# Spin tickling: response of a proton doublet to a weak phosphorus drive

## Question

Model aqueous phosphite as isolated ¹H–³¹P pairs of spin 1/2, with assumed coupling $J$ = 600 Hz and assumed gyromagnetic ratios $\bar\gamma_H$ = 42.5 MHz/T and $\bar\gamma_P$ = 17 MHz/T, where $\bar\gamma=\gamma/2\pi$. A field $B_2$ = 500 nT, rotating with the phosphorus precession, resonantly drives ("tickles") the lower-frequency ³¹P line. How does the proton spectrum respond if we

- (a) double $B_2$;
- (b) raise the drive frequency by $d$ = 6 Hz;
- (c) spread the static field $B_0$ uniformly over $\Delta B$ = 20 nT;
- (d) keep that spread and tickle the other ³¹P line;
- (e) repeat (c) with $J$ reversed?

## Levels and lines

Omit relaxation. Switch $B_2$ on just after a short, nonselective proton pulse on the equilibrium sample, so that intensities follow squared transition matrix elements. With $\nu_i=\bar\gamma_iB_0$ and $|J|\ll\nu_H-\nu_P$, the energies are

$$E/h=-\nu_Hm_H-\nu_Pm_P+Jm_Hm_P .$$

Write the proton state first, with $\alpha,\beta$ for $m=+1/2,-1/2$. The drive, at $\nu_2=\nu_P-J/2+d$, connects $r=\alpha\alpha$ to $s=\alpha\beta$. Each proton line shares a level with this transition:

- **Regressive** ($\sigma=+1$): the shared level is the lower of both transitions, or the upper of both. Here this is $\alpha\alpha\to\beta\alpha$, at $\nu_H-J/2$.
- **Progressive** ($\sigma=-1$): it is the upper of one and the lower of the other. Here this is $\alpha\beta\to\beta\beta$, at $\nu_H+J/2$.

In the frame rotating with the drive, $E/h$ gains $\nu_2m_P$. Measured from its mean, the $r,s$ block is

$$\frac{H}{h}=\frac12\begin{pmatrix}d&b\\ b&-d\end{pmatrix},\qquad b=\lambda\bar\gamma_PB_2 .$$

Here $\lambda=2|\langle r|I_x^P|s\rangle|=1$, and $\lambda^2$ is the tickled line's relative intensity. Assume $b,|d|\ll|J|$ and drop the mixing of the other two levels. The eigenvalues are $\pm S/2$, with

$$S=\sqrt{d^2+(\lambda\gamma_PB_2/2\pi)^2}.$$

The upper eigenstate contains a fraction $(1+d/S)/2$ of $r$; the lower contains the remainder. A proton line that started from $\sigma d/2$ now starts from $\mp S/2$. It becomes a doublet of splitting $S$, with offsets and weights

$$\delta_\pm=\frac{\sigma d\pm S}{2},\qquad w_\pm=\frac12\left(1\mp\frac{\sigma d}{S}\right).$$

## Predictions

**(a)** On resonance $S=b$, so the splitting doubles and the weights stay equal.

**(b)** Detuning adds in quadrature, so the splitting grows. For $d>0$, the mostly-$r$ state is pushed up and the mostly-$s$ state down. The two outer components of the four-line spectrum therefore dominate. Negative $d$ favours the inner ones.

**(c)** A local field excess $\epsilon$ raises $\nu_H$ by $\bar\gamma_H\epsilon$ and lowers $d$ by $\bar\gamma_P\epsilon$. At $d=0$, $S$ is stationary. To first order in $\bar\gamma_P\Delta B/b$, each component's full width is thus

$$W=(\bar\gamma_H-\sigma\bar\gamma_P/2)\,\Delta B .$$

The regressive doublet sharpens and the progressive one broadens.

The detuning $d$ moves the four components as plotted at fixed $b$ = 8.50 Hz, with each offset $\delta_\pm$ measured from its own undriven proton line. The splitting of each doublet is smallest at $d=0$, where both of its components have slope $\sigma/2$. Because a field excess lowers $d$, this slope opposes the direct proton shift in the regressive doublet and adds to it in the progressive one.

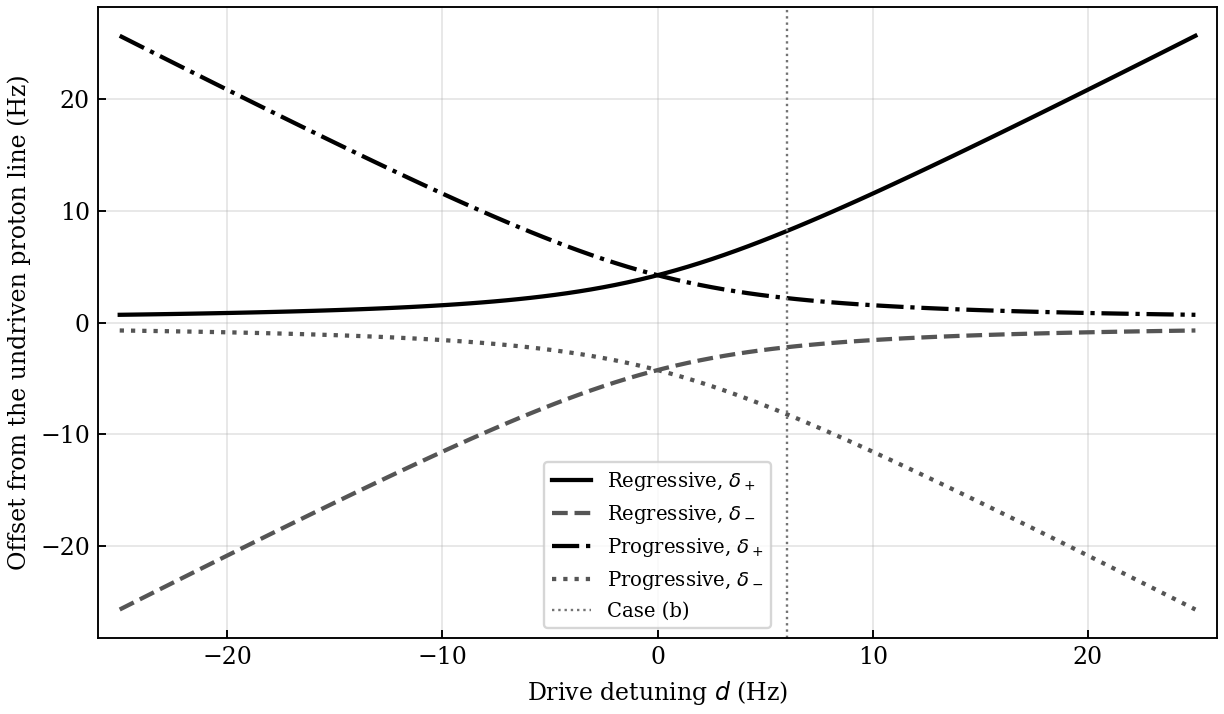

**(d)** Driving $\beta\alpha\to\beta\beta$ makes the high-frequency proton line regressive. It ends on a level that moves from $-d/2$ to $\pm S/2$, reproducing $\delta_\pm$ with $\sigma=+1$. The widths swap.

**(e)** Reversing $J$ interchanges the two lines of each nucleus. The low-frequency lines remain regressively connected, so nothing changes.

## Calculation

| Change | Quantity | Before | After |
|---|---|---|---|
| (a) | Splitting (Hz) | 8.50 | 17 |
| (b) | Splitting (Hz) | 8.50 | 10.4 |
| (b) | Outer weight | 1/2 | 0.788 |

Without the drive, the field spread gives each proton line a width of 0.850 Hz. With it:

| Case | Low-frequency doublet, $W$ (Hz) | High-frequency doublet, $W$ (Hz) |
|---|---|---|
| (c), (e) | 0.680 | 1.02 |
| (d) | 1.02 | 0.680 |

The model's widths change by the fraction $\bar\gamma_P/2\bar\gamma_H$, or 20%. They identify the level connectivity but leave the sign of a single $J$ undetermined.